\section{Absolute stability of a planar freezing front: bismuth in laser-melted germanium}

\subsection{Statement}

A planar front freezes at constant speed $v$ from a dilute binary melt. Let $C_0$ be the solute content of the melt far from the front (atomic fraction), $k$ the partition coefficient (solid content divided by liquid content at the front), $m$ the liquidus slope (kelvin per unit atomic fraction, negative if the solute lowers the freezing temperature), $D$ the solute diffusivity in the melt and $\Gamma=T_M\gamma/L$ the capillary constant. Here $T_M$ is the melting temperature of the pure host, $\gamma$ the solid--liquid interface energy and $L$ the latent heat per volume. Under premises 1--5 below, the front is linearly stable against ripples of every finite wavelength if
\begin{equation}
v\ \ge\ v_a=\frac{D\,m\,C_0\,(k-1)}{k^2\,\Gamma}.
\label{va}
\end{equation}
If the temperature gradient at the front vanishes, the bound is sharp: for each $v<v_a$, all sufficiently long wavelengths grow.

\subsection{Premises and conventions}

\begin{enumerate}
\item The coordinate $z$ points into the melt and moves with the unperturbed front, which lies at $z=0$. Solute moves in the melt by diffusion alone and does not diffuse in the solid. Both phases have the same atomic density.
\item $D$, $m$, $\Gamma$ and $k$ are positive or negative constants with $D,\Gamma,k>0$, $k\ne1$ and $m(k-1)>0$.
\item The front is in local equilibrium, with isotropic $\gamma$ and no kinetic undercooling. Its temperature is $T_M+mC-\Gamma\kappa$, where $C$ is the liquid content at the front and the curvature $\kappa$ is positive where the solid bulges into the melt.
\item Near the front the temperature is $T_0+Gz$ with constant $G\ge0$, and ripples leave this field unchanged.
\item Stability means that no normal mode that vanishes far into the melt has a growth rate $\sigma$ with $\mathrm{Re}\,\sigma\ge0$.
\end{enumerate}

\subsection{Proof}

\paragraph{Steady state.} In the moving frame the solute obeys
\begin{equation}
\partial_t C=D\nabla^2C+v\,\partial_zC .
\label{diff}
\end{equation}
The solid takes up $kC$ from liquid of content $C$, so the rejected flux must diffuse away:
\begin{equation}
v_n(1-k)C=-D\,\partial_nC\quad\text{at the front},
\label{bal}
\end{equation}
where $v_n$ is the normal speed and $n$ points into the melt. The planar steady solution with $C\to C_0$ far away is
\begin{equation}
C_s(z)=C_0\left[1+\frac{1-k}{k}\,e^{-vz/D}\right],\qquad
G_c\equiv C_s'(0)=\frac{vC_0(k-1)}{Dk}.
\label{steady}
\end{equation}
It gives $C_s(0)=C_0/k$ and $C_s''(0)=-vG_c/D$. We set $g=mG_c$, which is positive by premise 2.

\paragraph{Ripple.} Displace the front to $z=\delta\,e^{i\omega x+\sigma t}$ with small $\delta$ and real $\omega>0$. The $x$ axis is laid along the wave vector of the ripple. The content becomes $C_s(z)+b\,e^{-qz+i\omega x+\sigma t}$, and \eqref{diff} requires
\begin{equation}
\sigma=D(q^2-\omega^2)-vq .
\label{q}
\end{equation}

To first order the curvature amplitude is $\omega^2\delta$, and the content at the displaced front changes by $G_c\delta+b$. Premises 3 and 4 therefore give
\begin{equation}
G\delta=m(G_c\delta+b)-\Gamma\omega^2\delta
\quad\Longrightarrow\quad
mb=(G+\Gamma\omega^2-g)\,\delta .
\label{b}
\end{equation}
If $\delta=0$, then $b=0$, so every mode displaces the front.

In \eqref{bal} the tilt of the normal enters at second order, because $C_s$ does not depend on $x$. The first-order part is
\begin{equation}
\sigma\delta(1-k)\frac{C_0}{k}+v(1-k)(G_c\delta+b)=vG_c\delta+Dqb .
\end{equation}
Since $(1-k)C_0/k=-DG_c/v$, multiplication by $m$ and insertion of \eqref{b} yield
\begin{equation}
\frac{Dg}{v}\,\sigma=(g-G-\Gamma\omega^2)\,[Dq-v(1-k)]-kvg .
\label{disp}
\end{equation}

\paragraph{Reduction to a quadratic.} Measure lengths in $D/v$ and times in $D/v^2$:
\begin{equation}
p=\frac{qD}{v},\quad w=\frac{\omega D}{v},\quad s=\frac{\sigma D}{v^2},\quad
a=\frac{\Gamma v^2}{D^2g},\quad \beta=\frac Gg+aw^2>0 .
\end{equation}
Equations \eqref{q} and \eqref{disp} become
\begin{equation}
s=p^2-p-w^2,\qquad s=(1-\beta)(p-1+k)-k .
\end{equation}
Equating them and writing $u=p-1$ gives
\begin{equation}
F(u)\equiv u^2+\beta u+\beta k-w^2=0 .
\label{F}
\end{equation}

\paragraph{Where a growing mode must lie.} Suppose $\mathrm{Re}\,s\ge0$. The first relation for $s$ has the solutions $p=\tfrac12\pm\sqrt{\tfrac14+w^2+s}$. For a complex number $\zeta$ with positive real part, the principal root satisfies
\begin{equation}
\mathrm{Re}\sqrt{\zeta}=\sqrt{\tfrac12(|\zeta|+\mathrm{Re}\,\zeta)}\ \ge\ \sqrt{\mathrm{Re}\,\zeta}.
\end{equation}
The lower sign thus gives $\mathrm{Re}\,p<0$, a disturbance that increases into the melt and is excluded by premise 5. The upper sign gives
\begin{equation}
\mathrm{Re}\,u\ \ge\ u_0\equiv\sqrt{\tfrac14+w^2}-\tfrac12>0,
\qquad u_0(u_0+1)=w^2 .
\label{u0}
\end{equation}

If the roots of \eqref{F} are not real, their real part is $-\beta/2<0$, which contradicts \eqref{u0}. A mode with $\mathrm{Re}\,s\ge0$ therefore needs a real root $u\ge u_0$. Because $F$ increases for $u\ge0$, no such root exists if $F(u_0)>0$. With $w^2=u_0^2+u_0$ this condition reads
\begin{equation}
F(u_0)=\beta(u_0+k)-u_0>0 .
\label{crit}
\end{equation}

\paragraph{All wavelengths.} Since $G\ge0$, we have $\beta\ge aw^2=a\,u_0(u_0+1)$, so that
\begin{equation}
F(u_0)\ \ge\ u_0\left[a(u_0+1)(u_0+k)-1\right].
\label{bound}
\end{equation}
For $u_0>0$ the product $(u_0+1)(u_0+k)$ exceeds $k$. The bracket is positive for every $\omega>0$ if $ak\ge1$. From \eqref{steady},
\begin{equation}
ak=\frac{k\Gamma v^2}{D^2g}=\frac{k^2\Gamma v}{D\,m\,C_0(k-1)}=\frac{v}{v_a},
\end{equation}
so $ak\ge1$ is the condition \eqref{va}. This proves stability.

\paragraph{Sharpness at $G=0$.} Now \eqref{bound} is an equality. If $v<v_a$, the bracket is negative for $0<u_0<u_c$, where $u_c$ is the positive root of $(u+1)(u+k)=1/a=kv_a/v$:
\begin{equation}
u_c=\tfrac12\left[-(1+k)+\sqrt{(1-k)^2+4kv_a/v}\,\right].
\label{uc}
\end{equation}
In that range $F(u_0)<0$, so $F$ has a real root $u>u_0$. Its growth rate is $s=u^2+u-w^2>u_0^2+u_0-w^2=0$. As $u_0$ increases with $\omega$, the growing ripples are those with wavelengths above
\begin{equation}
\lambda_c=\frac{2\pi D}{v\sqrt{u_c(u_c+1)}} .
\label{lc}
\end{equation}
This completes the proof. \hfill$\square$

\subsection{Illustration: bismuth in laser-melted germanium}

Consider a model germanium melt with 0.1 atomic percent bismuth. Its assumed parameters are
\begin{itemize}
\item partition coefficient $k=$ 0.1, held constant;
\item liquidus slope $m=$ −300 K per unit atomic fraction;
\item liquid diffusivity $D=$ 10 nm$^2$/ns;
\item capillary constant $\Gamma=$ 100 K\,nm.
\end{itemize}
Both $m$ and $k-1$ are negative, so premise 2 is met. Equation \eqref{va} gives
\begin{center}
$v_a=$ 2.70 m/s.
\end{center}

Take $G=0$ and compare two front speeds. At 2 m/s the front is below $v_a$, and \eqref{uc} and \eqref{lc} give $\lambda_c=$ 176 nm: ripples with longer wavelengths grow, and the front is stable against those with shorter wavelengths. At 4 m/s the front is above $v_a$ and is stable against ripples of every finite wavelength. These values belong to the model with its assumed parameters. Within it, $v_a$ is proportional to the bismuth content, so doubling $C_0$ at fixed $k$, $m$, $D$ and $\Gamma$ doubles the speed required for absolute stability.

The band of growing wavenumbers first widens with front speed, then narrows and closes at $v_a$. Its upper edge $\omega_c=2\pi/\lambda_c$ is plotted against $v$ for $G=0$ and 0.1 atomic percent bismuth, with $k$, $m$, $D$ and $\Gamma$ fixed at the assumed values above; ripples with $0<\omega<\omega_c$ grow. From $v_a$ onward the curve is drawn at zero, because no ripple of finite wavelength grows there.

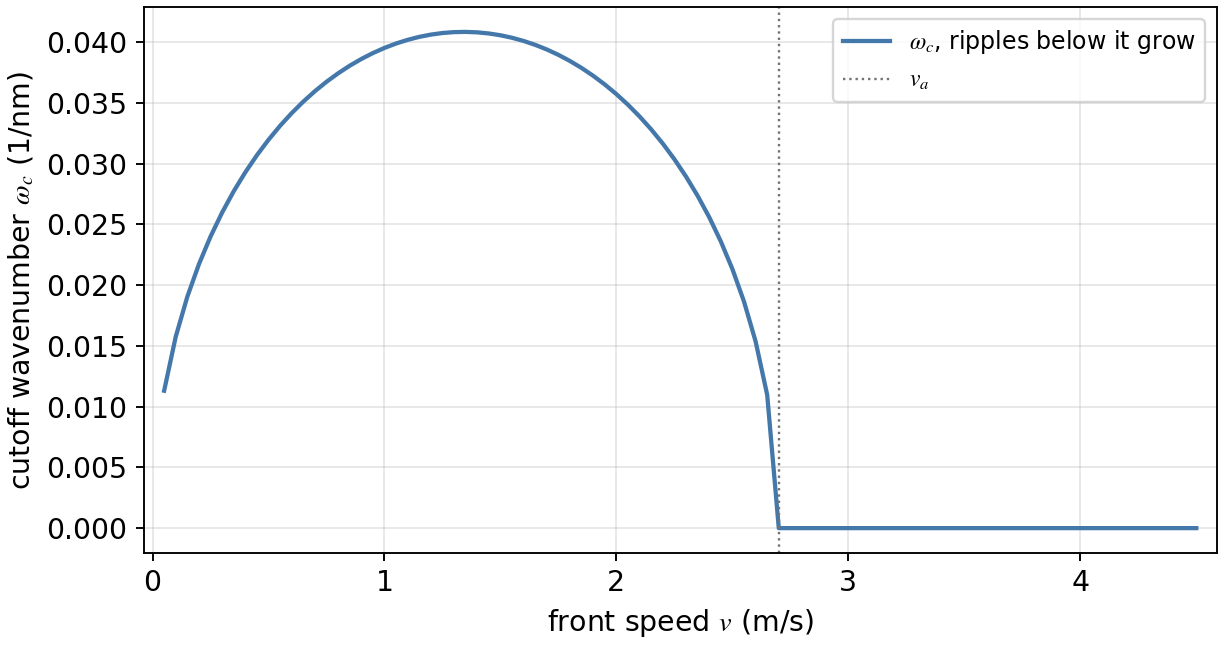

